Best coil spacing for a cusp field: what "near the center" assumes

Dear colleague,

The half-spacing d = a/2 gives a cusp pair its largest central gradient, but the largest radial field at the crucible wall needs the coils closer together. The difference comes from the words "near the center". Here is where they enter, and what changes without them.

Premises. Two thin coaxial loops of radius a lie at z = +d and z = −d. Each carries I ampere-turns, in opposite senses, and the upper loop alone gives a field along +z. The field is static and is that of the loops alone: magnetisation and currents in the melt and its surroundings are left out. The crucible is coaxial with the loops, and its inner radius R is smaller than a. By wall field I mean the magnitude of Br at r = R in the midplane z = 0.

Where the assumption enters

On the axis the field is

b(z) = (μ₀Ia²/2) { [a² + (z−d)²]^(−3/2) − [a² + (z+d)²]^(−3/2) }.

Its slope at the center is

G = b′(0) = 3μ₀Ia²d/(a² + d²)^(5/2).

At fixed I and a, the derivative of ln G with respect to d is 1/d − 5d/(a² + d²). It changes sign once, from plus to minus, at d = a/2, so G is largest there.

To leave the axis, use zero divergence:

r Br = −∫₀ʳ r′ (∂Bz/∂z) dr′.

If ∂Bz/∂z is taken as G over the whole disc, this gives Br = −Gr/2. That is the assumption: the axial gradient equals its on-axis value everywhere from the axis to the wall. With it, the best spacing for G is also the best spacing for the wall field.

The first correction

Between the loops there is no current, so Bz obeys Laplace's equation. Axial symmetry then gives

Bz = b(z) − (r²/4) b″(z) + O(r⁴).

Put this into the integral:

Br = −(r/2) b′(z) + (r³/16) b‴(z) + O(r⁵).

Three derivatives of the axial field give

b‴(0) = −15μ₀Ia²d(3a² − 4d²)/(a² + d²)^(9/2).

With x = d/a and ρ = R/a, the midplane field at the wall is therefore

Br = −(GR/2) [1 + (5/8) ρ² (3 − 4x²)/(1 + x²)² + O(ρ⁴)].

At x = 1/2 the bracket is 1 + (4/5)ρ². The wall field exceeds the linear estimate at this order.

The bracket also depends on x, so the best spacing moves. At fixed I, a and R, the logarithm of the wall field is, up to a constant,

L = ln x − (5/2) ln(1 + x²) + (5/8) ρ² (3 − 4x²)/(1 + x²)² + O(ρ⁴).

At x = 1/2 the first two terms have zero slope and second derivative −32/5. The third term has slope −(72/25)ρ². Setting the total slope to zero gives x − 1/2 = −(9/20)ρ², or

d(best at wall) = (a/2) [1 − (9/10)(R/a)² + O(R⁴/a⁴)].

How large it is for your magnet

Take the superconducting pair with a = 0.8 m. I assume a crucible inner radius of 0.35 m and 10⁵ ampere-turns per coil, so the results below belong to this model.

To check the series, I also integrated the Biot–Savart law around both loops without expanding in ρ:

|Br| = (μ₀I/a)(x/π) ∫₀^π cos φ (1 + ρ² + x² − 2ρ cos φ)^(−3/2) dφ.

At d = a/2:
• linear estimate of the wall field: 29.5 mT
• with the first correction: 34.0 mT
• from the integral: 34.0 mT

The first correction adds 15.3 percent to the linear estimate.

Half-spacing:
• for the largest central gradient: 0.400 m
• for the largest wall field, first correction: 0.331 m
• for the local maximum of the integral: 0.329 m

The correction moves each coil toward the midplane by 68.9 mm.

The wall field is plotted against the half-spacing d, from the integral and from the linear estimate GR/2, with a = 0.8 m, R = 0.35 m and 10⁵ ampere-turns per coil held fixed. The integral peaks at a shorter spacing than the linear estimate and lies above it at both marked spacings.

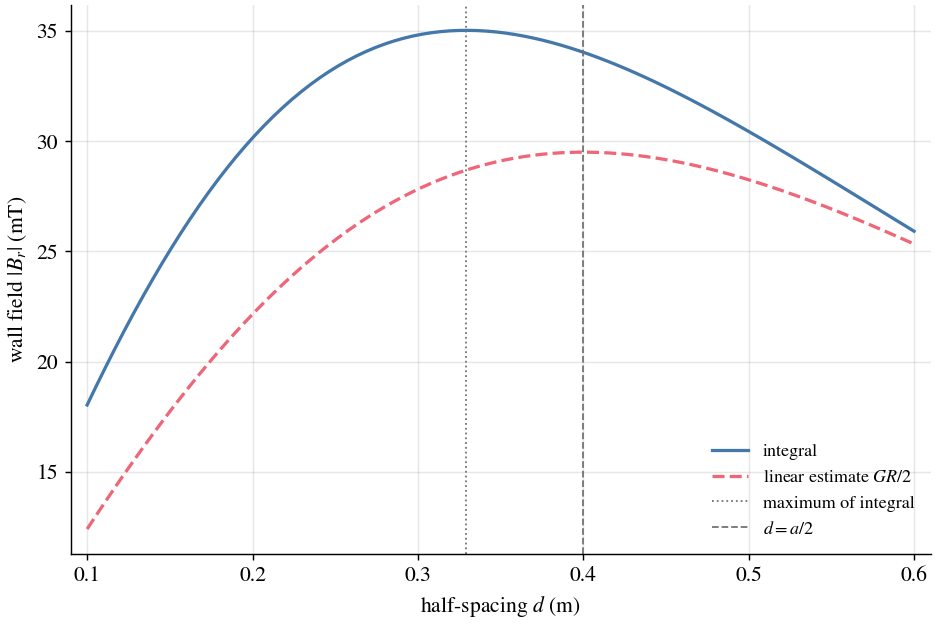

What the move buys

The shift is of order ρ², but the gain is of order ρ⁴. Near its maximum L is a parabola, so moving from a/2 to the new spacing raises ln|Br| by (72ρ²/25)²/(2·32/5) = (81/125)ρ⁴ to leading order. The same move lowers ln G by ½(32/5)(9ρ²/20)², which is again (81/125)ρ⁴.

For the model magnet, going from a/2 to the first-correction spacing raises the wall field by 2.9 percent, from the integral, and lowers the central gradient by 2.6 percent, from the formula for G. Keep d = a/2 if the central gradient is your target; use the shorter spacing if it is the radial field at the wall.